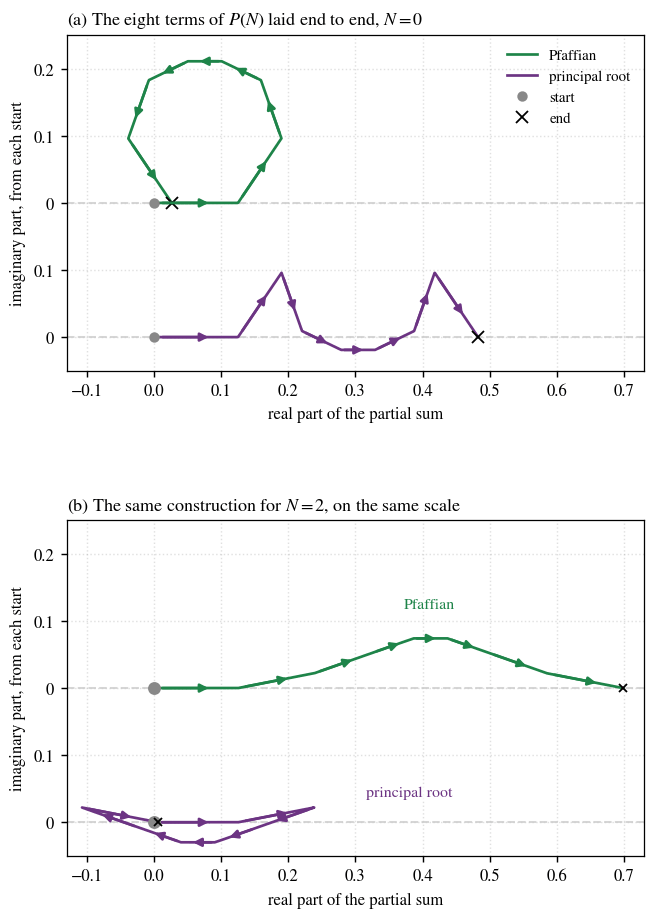

Each chain is a sum you can follow by eye. It answers one question: how likely is it that a paired state contains exactly $N$ particles? The state here is the ground state of a model ring with six sites for spinless fermions. Arrow $l$ is one term of

$$P(N)=\frac18\sum_{l=0}^{7}e^{-iN\varphi_l}\,n(\varphi_l),\qquad \varphi_l=\frac{\pi l}{8},$$

where $n(\varphi)$ is the overlap of the state with itself after every particle has gained a phase $\varphi$.

**1. Read the result.** Measure horizontally from grey dot to cross. That is $P(N)$. In (b), the green cross lies beyond 0.5, so $N=2$ is likelier than all other particle numbers together.

**2. See what $N$ does.** Going from $N=0$ to $N=2$ turns arrow $l$ clockwise by $l\times45^\circ$ and keeps its length. The green loop in (a) unrolls into the long chain in (b). Aligned arrows mean a large probability.

**3. See what the root rule does.** A determinant gives only $n^2$. The principal root always takes the answer with non-negative real part. The Pfaffian, a polynomial whose square is a determinant, supplies $n$ with its sign. In (a), where $N=0$, each green arrow is simply $n/8$. Count those that point left: the purple chain reverses exactly these.

**4. Predict the damage.** The left-pointing green arrows run from about 0.19 to −0.04, a displacement of −0.23. Reversing them adds $2\times0.23=0.46$ to the green result of 0.03, giving 0.49. Check this against the purple cross.

Now try (b). The same $l$ are reversed, though these green arrows now point right. Take their horizontal span, double it and subtract it from the green result. Where do you land, and what has happened to the likeliest particle number?

**5. Choose the number of angles.** With correct signs, four angles would already separate $N=0,2,4,6$, all that this state can contain. Adding angles doesn't repair a wrong root: it only draws the wrong chain in finer steps.